# Hubbard forces from moving projectors

**Conventions.** The orbitals $\psi_i$ have fixed occupations $f_i$ and are expanded in a basis that does not depend on the atomic positions. They obey $\langle\psi_i|S|\psi_j\rangle=\delta_{ij}$, where the overlap operator $S$ may depend on the positions. The localised functions $\phi_m$ of a Hubbard atom enter through $|\hat\phi_m\rangle=S|\phi_m\rangle$, and

$$n_{mm'}=\sum_i f_i\langle\hat\phi_m|\psi_i\rangle\langle\psi_i|\hat\phi_{m'}\rangle .$$

The total energy is $E=E_0+E_U$, with $E_U=\frac{U}{2}\,\mathrm{Tr}[n(1-n)]$ summed over Hubbard atoms and spins. These two labels are suppressed where they play no role. $U$ denotes the effective parameter $U_{\rm eff}$ and is independent of the positions, and $E_0$ contains no explicit $U$. $R$ is one Cartesian coordinate of one atom.

## Problem 1. The Hubbard potential matrix

Find the first-order change of $E_U$ under a change $dn$.

**Solution.** The trace is cyclic, so $\mathrm{Tr}[d(n^2)]=2\,\mathrm{Tr}[n\,dn]$. Therefore

$$dE_U=\frac U2\,\mathrm{Tr}[dn-2n\,dn]=\mathrm{Tr}[V\,dn]=\sum_{mm'}V_{m'm}\,dn_{mm'},\qquad V=U\left(\tfrac12-n\right).$$

## Problem 2. What stationarity removes

The orbitals make $E$ stationary under the orthonormality constraint. Find the force $F=-dE/dR$ and identify its explicit Hubbard part.

**Solution.** Introduce multipliers $\Lambda_{ji}$ and

$$L=E-\sum_{ij}\Lambda_{ji}\left(\langle\psi_i|S|\psi_j\rangle-\delta_{ij}\right).$$

The constraint holds at every $R$, so $L=E$ along the path of solutions. Since $L$ is stationary in the orbitals, their response $d\psi_i/dR$ drops out at first order. For orbitals with $H\psi_i=\varepsilon_iS\psi_i$ the multipliers are $\Lambda_{ji}=f_i\varepsilon_i\delta_{ij}$, and

$$F=-\left.\frac{\partial E_0}{\partial R}\right|_{\psi}+F_U+\sum_i f_i\varepsilon_i\left\langle\psi_i\left|\frac{\partial S}{\partial R}\right|\psi_i\right\rangle,\qquad F_U=-\sum_{mm'}V_{m'm}\left.\frac{\partial n_{mm'}}{\partial R}\right|_{\psi}.$$

The last term of $F$ comes from the constraint. Its $\varepsilon_i$ include the Hubbard potential, but it is separate from $F_U$. It vanishes for $S=1$.

## Problem 3. A two-state check

Take $S=1$, one occupied orbital $\psi=(\cos t,\sin t)$ in a fixed orthonormal basis, and one projector $\phi=(\cos\theta,\sin\theta)$, whose angle $\theta$ plays the role of $R$. Let $E_0=rU\sin^2t$, with assumed values $r=$ 0.4 and $\theta=$ 0.3. Compare the fixed-orbital force with the full derivative of the minimised energy.

**Solution.** Here $n=\cos^2(t-\theta)$. Stationarity in $t$ requires

$$r\sin2t+\tfrac14\sin4(t-\theta)=0 .$$

The root between 0 and $\theta$ is $t=$ 0.164, where $n=$ 0.982. The second derivative of $E/U$, $2r\cos2t+\cos4(t-\theta)$, is positive there, so the root is a minimum. At fixed $t$, $\partial n/\partial\theta=\sin2(t-\theta)$, hence

$$\frac{F_U}{U}=-\left(\tfrac12-n\right)\sin2(t-\theta),$$

which equals −0.1291. Solving again for $t$ at slightly larger and smaller $\theta$ and differencing the minimised energies gives −0.1291, the same force.

Inserting the total derivative of $n$, with the orbital response included, would multiply this result by $1-dt/d\theta$, where

$$\frac{dt}{d\theta}=\frac{\cos4(t-\theta)}{2r\cos2t+\cos4(t-\theta)} .$$

The factor is 0.469. That route is wrong because it omits the response of $E_0$, which cancels the response part of $E_U$.

$\theta$, the projector angle, is varied in the plot at fixed $r=$ 0.4, with $t$ solved again at each angle. The fixed-orbital curve is the true force divided by $U$, and the other curve follows from inserting the total derivative of $n$. Both are negative, but the second is too small in magnitude over the whole range shown.

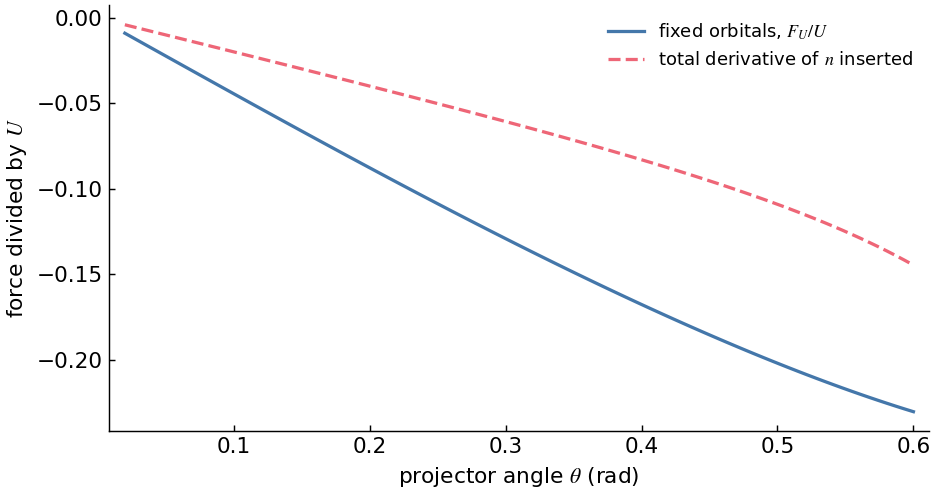

## Problem 4. The projector derivative

Evaluate $\partial n/\partial R$ at fixed orbitals. Which atoms carry an explicit Hubbard force?

**Solution.** Only the projectors are differentiated:

$$\left.\frac{\partial n_{mm'}}{\partial R}\right|_\psi=A_{mm'}+A^*_{m'm},\qquad A_{mm'}=\sum_i f_i\left\langle\frac{\partial\hat\phi_m}{\partial R}\middle|\psi_i\right\rangle\langle\psi_i|\hat\phi_{m'}\rangle .$$

The second term is the Hermitian conjugate of the matrix $A$, so the indices are exchanged as well. Since $V$ is Hermitian,

$$F_U=-2\,\mathrm{Re}\sum_{mm'}V_{m'm}A_{mm'},\qquad \frac{\partial\hat\phi_m}{\partial R}=\frac{\partial S}{\partial R}\phi_m+S\frac{\partial\phi_m}{\partial R}.$$

This is the projector Pulay term.

Now let $S=1$ and let $\phi^I_m(\mathbf r-\mathbf R_I)$ be rigid atomic functions that are not orthogonalised between atoms. Then

$$\frac{\partial\phi^I_m}{\partial\mathbf R_J}=-\delta_{IJ}\nabla\phi^I_m .$$

At fixed orbitals, displacing atom $J$ changes only the occupation matrix of $J$ itself. An atom without Hubbard projectors has $F_U=0$.

Both premises matter. If $S$ contains terms centred on atom $J$, then $(\partial S/\partial\mathbf R_J)\phi^I_m$ can be nonzero for $I\neq J$. If the projectors are orthogonalised as $\sum_{k}\phi_{k}(O^{-1/2})_{km}$, with $O_{km}=\langle\phi_k|\phi_m\rangle$ taken over several atoms, each new projector can depend on the positions of all of them.

## Problem 5. Overlap of a $d_{z^2}$ projector with an axial lobe

Let $\phi=N_d(2z^2-x^2-y^2)e^{-\alpha r^2}$, and let $s$ be a normalised Gaussian of exponent $\beta$ centred on the $z$ axis at distance $\ell$ from the origin. Find $\sigma(\ell)=\langle\phi|s\rangle$ and its slope.

**Solution.** Normalisation gives

$$N_d=\frac{2\alpha}{\sqrt3}\left(\frac{2\alpha}{\pi}\right)^{3/4},\qquad N_s=\left(\frac{2\beta}{\pi}\right)^{3/4}.$$

With $p=\alpha+\beta$, the product of the two exponentials is a Gaussian of exponent $p$ centred at distance $\beta\ell/p$, multiplied by $e^{-\alpha\beta\ell^2/p}$. Its equal variances cancel in the average of $2z^2-x^2-y^2$, which leaves $2(\beta\ell/p)^2$. Therefore

$$\sigma(\ell)=\left(\frac{4\alpha\beta}{p^2}\right)^{3/4}\frac{4\alpha\beta^2\ell^2}{\sqrt3\,p^2}\,e^{-\alpha\beta\ell^2/p},\qquad \sigma'(\ell)=\sigma(\ell)\left(\frac2\ell-\frac{2\alpha\beta\ell}{p}\right).$$

Since $\phi$ is even in $z$, the same $\sigma$ holds for a lobe above or below the origin.

## Problem 6. CO on NiO(100)

CO stands upright, carbon down, on a Ni atom of a bulk-terminated NiO(100) surface. The outward normal is $+z$. Only Ni carries Hubbard projectors, $S=1$, and the projectors are not orthogonalised. Find the explicit Hubbard forces along $z$ for a model with one occupied orbital in one spin channel,

$$\psi=\frac{s_{\rm C}+\gamma s_{\rm O}+\lambda d}{N}.$$

Here $s_{\rm C}$ sits on carbon, $s_{\rm O}$ on the lattice oxygen below Ni, and $d$ is the $d_{z^2}$ function at the undisplaced Ni site. This $\psi$ is taken as the converged orbital of the model.

**Data.** The lattice constant is $a=$ 4.171 Å (compiled value, Liu 2019), so the Ni–O distance is $b=a/2=$ 2.086 Å. Assumed model parameters are:

| Quantity | Value |
|---|---|
| Ni–C distance $D$ | 2.0 Å |
| exponent $\alpha$ of $d$ | 2.0 Å$^{-2}$ |
| exponent $\beta$ of both lobes | 0.8 Å$^{-2}$ |
| weight $\gamma$ | 0.3 |
| weight $\lambda$ | 0.2 |
| $U$ | 5 eV |

**Solution.** The orbital is symmetric about the $z$ axis, so the other four $d$ projectors have zero overlap with it, and this remains true when Ni moves along $z$. One matrix element, $n=q^2$ with $q=\langle\phi|\psi\rangle$, is left:

$$q=\frac{\sigma(D)+\gamma\sigma(b)+\lambda}{N},$$

$$N^2=1+\gamma^2+\lambda^2+2\lambda\sigma(D)+2\gamma\lambda\sigma(b)+2\gamma e^{-\beta(D+b)^2/2}.$$

Move the projector up by $Z$ and keep $\psi$ fixed. The distance to carbon becomes $D-Z$ and that to oxygen $b+Z$. The overlap of the moved projector with the fixed $d$ is even in $Z$ and has no first-order change. Hence

$$\left.\frac{\partial q}{\partial Z}\right|_\psi=\frac{-\sigma'(D)+\gamma\sigma'(b)}{N},\qquad F_U^{\rm Ni}=-2U\left(\tfrac12-n\right)q\left.\frac{\partial q}{\partial Z}\right|_\psi .$$

The intermediate values are $\sigma(D)=$ 0.132, $\sigma(b)=$ 0.117, $q=$ 0.335, $n=$ 0.112 and $\partial q/\partial Z=$ 0.109 Å$^{-1}$.

| Displaced atom | Explicit Hubbard force along $z$ (eV/Å) |
|---|---|
| Ni below CO | −0.142 |
| C of CO | 0 |
| O of CO | 0 |
| lattice O below Ni | 0 |

The sign follows from $n<\frac12$: $V$ is positive for this projector, and a move of Ni toward carbon raises $n$. The Hubbard term therefore pushes Ni into the slab.

The zeros do not make the force on CO independent of $U$. For carbon, $F=-\partial E_0/\partial R_{\rm C}$ at fixed $\psi$, and $U$ enters through the converged orbitals. Nor do the explicit Hubbard forces in the table sum to zero.